# Two-electron emission transient of a negative-U centre

## Premises and conventions

A defect centre holds two, one or no trapped electrons. Its net charge is $-q$, $0$ or $+q$ respectively, with $q>0$ the elementary charge. For a DX centre these are the charge states of a donor that can bind a second electron. The derivation rests on the following premises.

1. At $t=0$ every centre in the region considered holds two electrons.
2. Electrons leave one at a time. A centre with two electrons loses one at the rate $e_a$, and a centre with one electron loses it at the rate $e_b$. Both are total rates per centre, positive and constant in time.
3. Emitted electrons are swept away, so there is no recapture. Holes take no part.
4. Centres are independent and identical, and numerous enough for averages to describe them.

Let $P_2(t)$, $P_1(t)$ and $P_0(t)$ be the fractions of centres with two, one and no electrons. The trapped number per centre is

$$n(t)=2P_2(t)+P_1(t).$$

## Rate equations and their solution

The two-electron state is only emptied. The one-electron state is fed by the first emission and emptied by the second:

$$\dot P_2=-e_aP_2,\qquad \dot P_1=e_aP_2-e_bP_1,\qquad \dot P_0=e_bP_1 .$$

The right-hand sides add to zero, so $P_2+P_1+P_0=1$ at all times. The initial values are $P_2(0)=1$ and $P_1(0)=P_0(0)=0$.

The first equation gives

$$P_2(t)=e^{-e_at}.$$

Insert this into the second equation and multiply by $e^{e_bt}$. The terms in $P_1$ combine into one derivative:

$$\frac{d}{dt}\left(P_1e^{e_bt}\right)=e_a e^{(e_b-e_a)t}.$$

Integration from $0$ to $t$, with $P_1(0)=0$ and $e_b\neq e_a$, gives

$$P_1(t)=\frac{e_a}{e_b-e_a}\left(e^{-e_at}-e^{-e_bt}\right).$$

The prefactor and the bracket have the same sign for either order of the rates, so $P_1\ge 0$. The trapped number is therefore

$$\boxed{\,n(t)=2e^{-e_at}+\frac{e_a}{e_b-e_a}\left(e^{-e_at}-e^{-e_bt}\right)\,}$$

For $e_b=e_a$ the integrand above is the constant $e_a$. Then $P_1=e_at\,e^{-e_at}$ and

$$n(t)=(2+e_at)e^{-e_at},$$

which is also the limit of the boxed expression.

## Amplitudes and initial slope

Collecting the exponentials gives

$$n(t)=A e^{-e_at}+B e^{-e_bt},\qquad A=\frac{2e_b-e_a}{e_b-e_a},\qquad B=-\frac{e_a}{e_b-e_a},$$

with $A+B=2$. For $e_b>e_a$, $A$ exceeds 2 and $B$ is negative. The negative amplitude expresses the delay between the first and the second emission.

The emission current per centre, in electrons per unit time, follows from the rate equations:

$$-\dot n=-2\dot P_2-\dot P_1=e_aP_2+e_bP_1 .$$

It is positive, so $n$ falls monotonically. At $t=0$ there are no one-electron centres, and hence

$$\dot n(0)=-e_a .$$

Differentiating once more and inserting the initial values gives

$$\ddot n(0)=e_a(e_a-e_b).$$

For $e_b>e_a$ the transient thus begins with downward curvature. With $r=e_b/e_a>1$, the condition $\ddot n=0$ reads $Ae_a^2e^{-e_at}=-Be_b^2e^{-e_bt}$. Its solution is the inflection time

$$t_i=\frac{1}{e_b-e_a}\ln\frac{r^2}{2r-1}.$$

This is positive because $r^2-(2r-1)=(r-1)^2>0$.

The area under the transient is a further property of the solution. Integrating the two exponentials gives

$$\int_0^\infty n\,dt=\frac{A}{e_a}+\frac{B}{e_b}=\frac{2}{e_a}+\frac{1}{e_b}.$$

Two electrons wait for the mean time $1/e_a$ of the first step, and one waits for the further mean time $1/e_b$.

## The limit of a fast second emission

The difference between $n$ and $2e^{-e_at}$ is exactly $P_1$. To bound it for $r>1$, set $\dot P_1=0$. This gives $e^{(e_b-e_a)t}=r$, so the maximum lies at

$$t_m=\frac{\ln r}{e_b-e_a}.$$

There $e_aP_2=e_bP_1$, and hence

$$P_1(t_m)=\frac{1}{r}e^{-e_at_m}=r^{-r/(r-1)}<\frac1r .$$

The bound tends to zero as $r$ grows, uniformly in time. Therefore

$$n(t)\longrightarrow 2e^{-e_at}\qquad (e_b/e_a\to\infty,\ e_a\ \text{fixed}).$$

The relative difference is bounded as well:

$$0\le\frac{n(t)-2e^{-e_at}}{2e^{-e_at}}=\frac{1-e^{-(e_b-e_a)t}}{2(r-1)}<\frac{1}{2(r-1)} .$$

The limit is one exponential of amplitude 2: the first emission sets the pace, and the second electron follows at once. The slope at $t=0$ remains $-e_a$ for every finite $e_b$, whereas the limiting exponential has slope $-2e_a$. The factor $e^{-e_bt}$ in $P_1$ shows that the current from the second step builds up on the time scale $1/e_b$.

A single exponential of amplitude 2 also arises in another way. If $e_a=2e_b$, then $A=0$, $B=2$ and

$$n(t)=2e^{-e_bt}.$$

This is the case of two independent electrons with equal escape rates $e$. Either may leave first, so $e_a=2e$, and the remaining one leaves at $e_b=e$. The shape of the transient alone therefore does not establish a negative-U centre.

The plot below shows $n(t)$ on a logarithmic scale against $e_at$ for $e_b/e_a$ = 1/2, 2 and 5, together with the limit of a fast second emission. The ratio 1/2 and the limit give straight lines, as single exponentials must. For the ratios 2 and 5 the curve leaves $t=0$ along the line for 1/2, then bends down and becomes nearly parallel to the limiting line, staying above it because $A>2$.

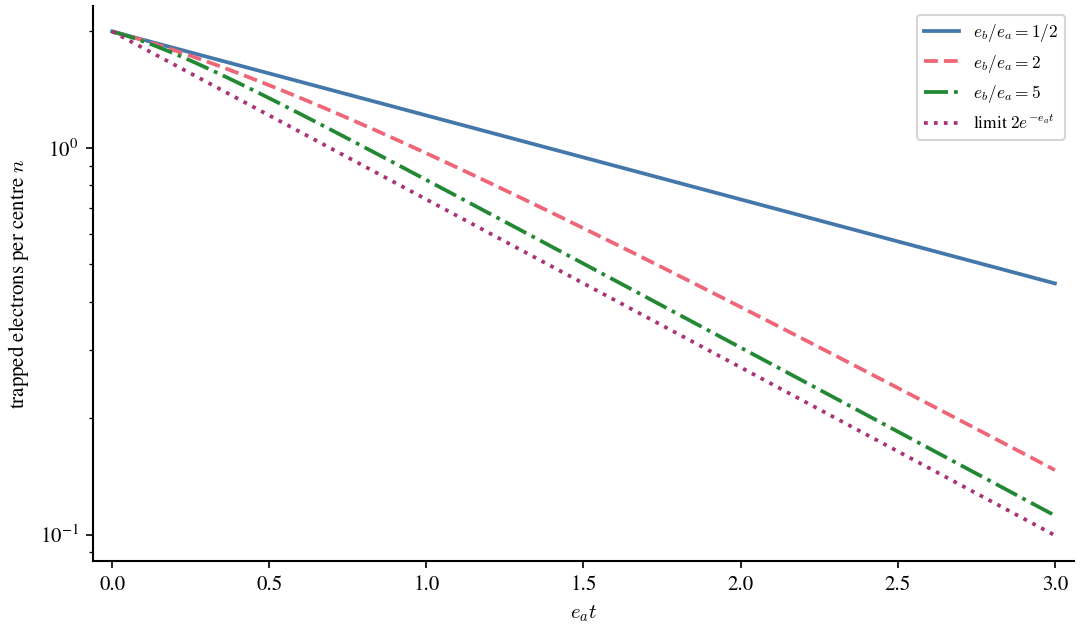

## Connection with negative U

Let $E_m$ be the energy of the relaxed centre with $m$ electrons. The effective correlation energy is

$$U=E_2+E_0-2E_1 .$$

With the conduction-band edge at $E_c$, the energies needed to remove the first and the second electron are

$$\Delta_a=E_c+E_1-E_2,\qquad \Delta_b=E_c+E_0-E_1 .$$

Their difference is

$$\Delta_a-\Delta_b=2E_1-E_2-E_0=-U .$$

For $U<0$ the first electron to leave is thus the more strongly bound one, by $|U|$.

The rates follow from detailed balance. Let $g_m$ be the degeneracy of the state with $m$ electrons, $E_F$ the Fermi level, $N_c$ the effective density of states of the band and $k$ the Boltzmann constant. In equilibrium

$$\frac{P_2}{P_1}=\frac{g_2}{g_1}e^{-(E_2-E_1-E_F)/kT},\qquad n_c=N_ce^{-(E_c-E_F)/kT},$$

where the free-electron density $n_c$ is taken as non-degenerate. If $c_a$ is the coefficient for capture into the two-electron state, the balance $e_aP_2=c_an_cP_1$ gives

$$e_a=c_aN_c\frac{g_1}{g_2}e^{-\Delta_a/kT}.$$

The same argument for the other step gives

$$e_b=c_bN_c\frac{g_0}{g_1}e^{-\Delta_b/kT}.$$

Now take each capture coefficient as a constant cross-section times the mean thermal speed times $e^{-B_j/kT}$, where $B_j$ is a capture barrier and $j=a,b$. For a parabolic band with constant mass the speed varies as $T^{1/2}$ and $N_c$ as $T^{3/2}$. Hence

$$e_j=K_jT^2e^{-(\Delta_j+B_j)/kT},\qquad \frac{e_b}{e_a}=\frac{K_b}{K_a}\exp\!\left(\frac{|U|+B_a-B_b}{kT}\right).$$

The constants $K_j$ contain the cross-sections and degeneracies. A negative $U$ raises the ratio $e_b/e_a$, but the barriers and prefactors enter too. The condition $e_b\gg e_a$ is therefore a condition on the whole expression. These rates are applied to the depletion region on the premise that its electric field does not change them.

## From trapped electrons to capacitance

Consider a Schottky contact of area $S$ on a uniform n-type layer of permittivity $\varepsilon$. The layer contains $N_T$ centres per volume and a fixed net positive background of density $N_s>N_T$. The total band bending $\Phi$, in volts, is held constant after the filling pulse. The depletion region has an abrupt edge at depth $W$, and beyond it the layer is neutral.

A centre with $n$ trapped electrons has mean charge $q(1-n)$. The charge density in the depletion region is therefore $qN(t)$, where

$$N(t)=N_s+N_T[1-n(t)].$$

It is positive from the start, since $N(0)=N_s-N_T>0$. Gauss's law gives the field magnitude $qN(W-x)/\varepsilon$ at depth $x$. Its integral is

$$\Phi=\int_0^W\frac{qN(W-x)}{\varepsilon}\,dx=\frac{qNW^2}{2\varepsilon}.$$

As $n$ falls, $N$ rises and $W$ shrinks. The material inside $W(t)$ has thus been depleted since $t=0$, which keeps its charge density uniform.

The test signal is taken as too fast for the centres to respond. It changes the charge at the edge by $\delta Q$ per area and so the band bending by $W\,\delta Q/\varepsilon$. The capacitance is $C=\varepsilon S/W$, and

$$C^2(t)=\frac{q\varepsilon S^2}{2\Phi}N(t).$$

Let $N_\infty=N_s+N_T$ be the charge density, in units of $q$, after complete emission. The normalised deficit

$$D(t)=1-\frac{C^2(t)}{C^2(\infty)}=\frac{N_T}{N_\infty}\,n(t)$$

is proportional to $n$ without an expansion in $N_T/N_s$. Permittivity, area and band bending cancel. If $D_x$ is the intercept at $t=0$ of the component that decays with $e_a$, then

$$N_T=\frac{D_xN_\infty}{A}=D_xN_\infty\,\frac{e_b-e_a}{2e_b-e_a}\qquad(e_b>e_a).$$

## Numerical illustration: a DX-centre model at 180 K

The model represents DX centres in Si-doped AlGaAs. Its assumed parameters are an activation energy $\Delta_a+B_a$ of 0.43 eV, a correlation energy of magnitude $|U|$ = 0.10 eV, a barrier difference $B_b-B_a$ of 0.06 eV, and equal prefactors $K_a=K_b$ of 10⁷ s⁻¹ K⁻². The results below belong to this model.

The activation energy of the second step is $\Delta_b+B_b=(\Delta_a+B_a)-|U|+(B_b-B_a)$, or 0.390 eV. The rates are

- $e_a$ = 0.296 s⁻¹,
- $e_b$ = 3.90 s⁻¹,
- $r=e_b/e_a$ = 13.2.

The inflection comes at $t_i$ = 0.534 s, and the one-electron fraction peaks at $t_m$ = 0.716 s with the value 0.0614. The full solution and the limiting exponential compare as follows.

| Time | $t$ in s | $n(t)$ | $2e^{-e_at}$ |
|---|---|---|---|
| $t_m$ | 0.716 | 1.68 | 1.62 |
| $1/e_a$ | 3.38 | 0.766 | 0.736 |

At $t=1/e_a$ the magnitude of the fast component, relative to the slow one, is $e^{-(r-1)}/(2r-1)$ = 2.02 × 10⁻⁷. It falls further at later times, so a fit started there isolates the slow component.

Let the slow component have the intercept $D_x$ = 0.20, and let the final charge density be $N_\infty$ = 10¹⁷ cm⁻³. The slow amplitude is $A$ = 2.082, which gives

$$N_T=\frac{D_xN_\infty}{A}.$$

The centre density is **$N_T$ = 9.61 × 10¹⁵ cm⁻³**, and the background density is $N_s=N_\infty-N_T$ = 9.04 × 10¹⁶ cm⁻³. The premise $N_s>N_T$ is met.

Using the limiting amplitude 2 in place of $A$ would give 1.00 × 10¹⁶ cm⁻³, too high by 4.10 percent. Counting one electron per centre would give 2.00 × 10¹⁶ cm⁻³, too high by the factor $A$.